CRITICAL FILLER RADIUS FOR HEAT CONDUCTION THROUGH A FILLED DIE-ATTACH JOINT

Statement

Dilute spheres of radius a and thermal conductivity kp, embedded in a resin of conductivity km with an interface thermal resistance Rk, raise the conductivity of the joint if and only if kp > km and a exceeds the critical radius

ac = Rk km kp/(kp − km).   (1)

To first order in the filler volume fraction φ, the conductivity k of the joint and its relative gain g are given by

g = k/km − 1 = 3φβ,   β = (1 − s)/(1 + 2s),   (2)

s = u + v,   u = km/kp,   v = km Rk/a.   (3)

The number s compares the thermal resistance of a particle with that of the resin it displaces. The part u comes from the interior of the particle and the part v from its interface. The gain is positive for s < 1, zero for s = 1 and negative for s > 1.

A joint of thickness L that carries a mean heat flux q has the temperature drop qL/k. To first order in φ, the filler changes this drop from its value in the unfilled resin by

δT = −g qL/km.   (4)

Premises

Conduction is steady and obeys Fourier's law, with no heat sources in the joint. Both phases are isotropic and have constant conductivities.

The resistance Rk > 0 refers to unit area of interface and does not depend on the radius. The normal heat flux is continuous across the interface, and the temperature falls in the direction of that flux by Rk times the flux.

The spheres do not overlap, are distributed uniformly at random, and are small compared with L. Dilute means that each sphere is treated as if it were alone in the mean temperature gradient, and that terms beyond first order in φ are dropped. The two faces of the joint are isothermal and add no resistance of their own.

Question

A die is attached with silicone filled with boron nitride particles, which are modelled as isotropic spheres. The model has the assumed parameters km = 0.2 W/(m K), kp = 100 W/(m K) and Rk = 0.5 mm² K/W, so all numerical results below belong to this model. The baseline joint has a = 300 nm, φ = 0.04 and L = 20 µm, and it carries q = 10 W/cm².

Predict the sign and size of the effect on the gain when each of these changes is made separately, starting from the baseline.

1. The radius is halved.
2. The radius is reduced to a quarter.
3. The interface resistance is halved.
4. The particle conductivity is multiplied by 10.
5. The resin conductivity is multiplied by 4.
6. The filler fraction is doubled.
7. Half of the filler volume is replaced by fine spheres of radius a/10.

Answer

The baseline has ac = 100 nm and a gain g₀ = 4.77 %. Halving the radius leaves 0.36 of this gain, and quartering it makes the joint conduct worse than the unfilled resin. Halving Rk multiplies the gain by 1.56, whereas a tenfold kp multiplies it by 1.005. The better resin gives a better joint, but the filler now lowers its conductivity. Doubling φ doubles the gain. The fine spheres cancel most of the gain and leave 0.12 of it.

Proof

One sphere. Place a sphere at the origin, with r the distance from its centre and θ the angle from the z axis. Far away the temperature, measured from its value at the centre, is T = −Gz, so that heat flows along +z for G > 0. In each phase T obeys Laplace's equation. The solutions with the angular dependence of the far field, regular at the centre, are

T(in) = −A r cos θ,

T(out) = −G (r − βa³/r²) cos θ,

with constants A and β to be determined.

The outward heat flux at r = a is kp A cos θ on the particle side and km G(1 + 2β) cos θ on the resin side. Continuity requires

kp A = km G(1 + 2β).   (5)

The interface condition says that T(in) − T(out) at r = a equals Rk times the outward flux. This gives −Aa + Ga(1 − β) = Rk kp A, or

G(1 − β) = A(1 + Rk kp/a).   (6)

Dividing (6) by (5) eliminates A and G:

(1 − β)/(1 + 2β) = km (1/kp + Rk/a) = s.

Solving for β gives β = (1 − s)/(1 + 2s), as in (2). The resin therefore has the same temperature field as it would around a sphere with no interface resistance and with the resistivity 1/kp + Rk/a.

Many spheres. Let G now be the temperature drop across the joint divided by L. By the divergence theorem, G times the volume of the joint is the integral of −∂T/∂z over the resin, plus one surface term for each sphere. That term is −∮T(out) cos θ dS, taken on the resin side so that it includes the temperature jump. It equals Vp G(1 − β), where Vp = 4πa³/3 is the volume of a sphere.

The mean flux q times the volume of the joint is the integral of the z component of the flux. The resin contributes km times its integral of −∂T/∂z. Each sphere contributes Vp kp A, which by (5) is Vp km G(1 + 2β).

In the difference q − km G the resin integrals cancel. The spheres occupy the fraction φ of the volume, so

q − km G = φ km G [(1 + 2β) − (1 − β)] = 3φβ km G.

With k = q/G this proves (2). Expanding qL/k = qL/[km(1 + g)] to first order in g gives (4). Since the spheres contribute additively, a mixture of size classes with volume fractions φᵢ has

g = 3 Σ φᵢ βᵢ,   (7)

where each βᵢ is evaluated at the radius of its class.

The threshold. The denominator 1 + 2s is positive, so g has the sign of 1 − s. By (3), the condition s < 1 is

Rk/a < 1/km − 1/kp.

If kp ≤ km, the right side is not positive and no radius satisfies the inequality. If kp > km, it is equivalent to a > ac with ac given by (1). This proves the statement.

At a = ac we have β = 0, and a sphere leaves the field in the resin undisturbed. The uniform gradient then satisfies the interface conditions on any number of such spheres, wherever they lie. Hence k = km at the critical radius for any loading of non-overlapping spheres wholly inside the joint, without the premise of dilution.

Rules of response

Equation (1) can be written as

ac = Rk km/(1 − u).   (8)

The critical radius is proportional to Rk and independent of φ. As kp grows, it falls towards the lower limit Rk km.

Subtracting two values of β gives

β(s′) − β(s) = −3(s′ − s)/[(1 + 2s)(1 + 2s′)].   (9)

Thus β decreases steadily with s, from 1 as s → 0 to −1/2 as s → ∞. At fixed φ, any change that raises s lowers the gain. For small changes with s ≠ 1, differentiation of (2) and (3) gives

dg/g = dφ/φ − 3 ds/[(1 − s)(1 + 2s)],   (10)

ds = s dkm/km − u dkp/kp + v (dRk/Rk − da/a).   (11)

Prediction by reasoning

The baseline has u = 0.002 and v = 1/3. By (11), a small relative change of Rk or a moves s by v/u = 167 times as much as the same relative change of kp. By (9), leaving u out of s overestimates β by less than 3u. For the predictions we therefore put s ≈ v, which gives β ≈ 2/5 at the baseline.

1. Half the radius. The interface area per unit filler volume doubles, and so does v. Then s ≈ 2/3, which is still below 1, and β ≈ 1/7. The gain stays positive but falls to about 0.36 of g₀. It loses more than half because the factor 1 − s halves while the denominator 1 + 2s grows.

2. A quarter of the radius. Now s ≈ 4/3, so the radius has passed below ac and the gain changes sign. With β ≈ −1/11, the predicted ratio g/g₀ is −0.23. The filler lowers k although its own conductivity is 500 times that of the resin.

3. Half the interface resistance. Equation (3) contains Rk and a through their ratio, so this change has the same effect on g as doubling the radius. By (8) the critical radius halves. With s ≈ 1/6 and β ≈ 5/8, the gain rises by a factor of about 1.56.

4. Tenfold particle conductivity. This change acts on u and leaves v unchanged, so u has to be kept. It lowers s by 9u/10. Equation (10), with s ≈ 1/3 in the denominator, predicts that the gain rises by 0.49 % of its own value. By (8) the critical radius falls slightly.

5. Fourfold resin conductivity. Both u and v are multiplied by 4, so s ≈ 4/3 and the gain is about the same as in case 2. By (8) the critical radius grows slightly more than fourfold and overtakes a. The conductivity k itself moves the other way. Differentiating k = km(1 + 3φβ), with s proportional to km, gives

∂k/∂km = 1 − 3φ/2 + 9φ/[2(1 + 2s)²],

which is positive at every s when φ < 2/3. The joint therefore improves, by somewhat less than a factor of 4 because the gain from the filler is lost.

6. Double filler fraction. Neither s nor ac contains φ, so by (2) the gain doubles. The same proportionality holds below the critical radius, where adding filler enlarges the loss.

7. Half of the filler as fine spheres. The fine class has s ≈ 10/3 and β ≈ −7/23. By (7) the mixture acts through the mean of 2/5 and −7/23. The two nearly cancel, and the predicted gain is positive and about 0.12 of g₀.

Calculation

The table uses (1) to (4), with u retained, and (7) for the mixture. In each row δT refers to the unfilled resin of that row, and a negative δT means that the filler reduces the temperature drop.

Case | ac (nm) | s | g (%) | g/g₀ predicted | g/g₀ calculated | δT (K)
Baseline | 100.2 | 0.335 | 4.77 | 1 | 1 | -0.477
1. a/2 | 100.2 | 0.669 | 1.70 | 0.357 | 0.356 | -0.170
2. a/4 | 100.2 | 1.335 | -1.10 | -0.227 | -0.230 | 0.110
3. Rk/2 | 50.1 | 0.169 | 7.46 | 1.56 | 1.56 | -0.746
4. 10 kp | 100.0 | 0.334 | 4.80 | 1.005 | 1.005 | -0.480
5. 4 km | 403.2 | 1.341 | -1.11 | -0.227 | -0.233 | 0.028
6. 2φ | 100.2 | 0.335 | 9.55 | 2 | 2.000 | -0.955
7. Mixture | 100.2 | 0.335 and 3.335 | 0.56 | 0.120 | 0.117 | -0.056

Every predicted sign is confirmed, and each predicted ratio g/g₀ lies within 1/100 of the calculated one.

The plot compares the baseline gain with the gains of cases 3, 5 and 6 as the radius varies, starting from km = 0.2 W/(m K), kp = 100 W/(m K), Rk = 0.5 mm² K/W and φ = 0.04. Halving Rk shifts the curve to half the radius, while a fourfold km shifts it to about four times the radius and puts its zero at 403 nm, beyond the baseline a = 300 nm. Doubling φ doubles gain and loss alike and leaves the zero at ac = 100 nm.

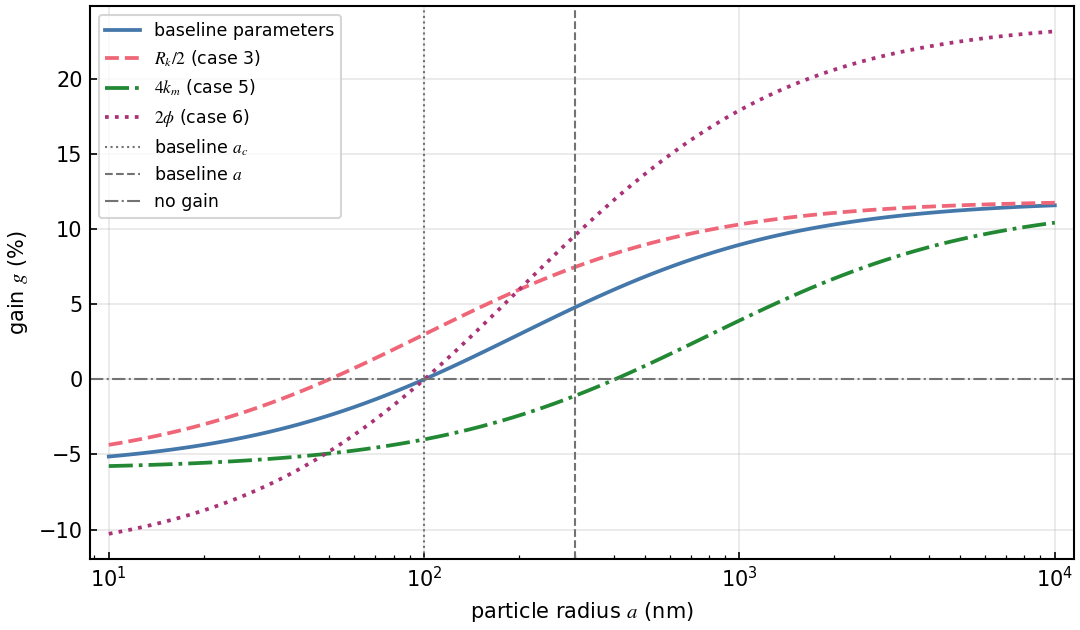

The unfilled baseline resin has a temperature drop of 10 K, and the resin of case 5 has 2.50 K. In case 5 the joint conductivity rises from 0.210 to 0.791 W/(m K), a factor of 3.78, yet it stays below the 0.800 W/(m K) of that resin without filler.

Cases 3 and 4 can be carried to their limits. Letting Rk → 0 leaves s = u and multiplies the baseline gain by 2.50. Letting kp → ∞ leaves s = v and multiplies it by 1.0054.

Changes that remove the gain

Setting s = 1 and solving for one parameter at a time, with the others at their baseline values, gives the point at which the gain vanishes:

- The radius falls to ac = 100 nm.
- The interface resistance rises to a(1/km − 1/kp) = 1.50 mm² K/W.
- The resin conductivity rises to 1/(1/kp + Rk/a) = 0.596 W/(m K).
- The particle conductivity falls to km/(1 − v) = 0.300 W/(m K). This solution exists because v < 1; for v ≥ 1 no particle conductivity gives a positive gain.

For the mixture, let w be the share of the filler volume held by the fine spheres, and let βc and βf be the values of β for the coarse and fine classes. By (7) the gain vanishes at

w = βc/(βc − βf) = 0.566.

At this share the volume-weighted mean radius is (1 − w)a + wa/10 = 147 nm, which still exceeds ac. For a mixture of sizes, the sign of the gain therefore has to be taken from the sum (7), and comparing this mean radius with ac does not decide it.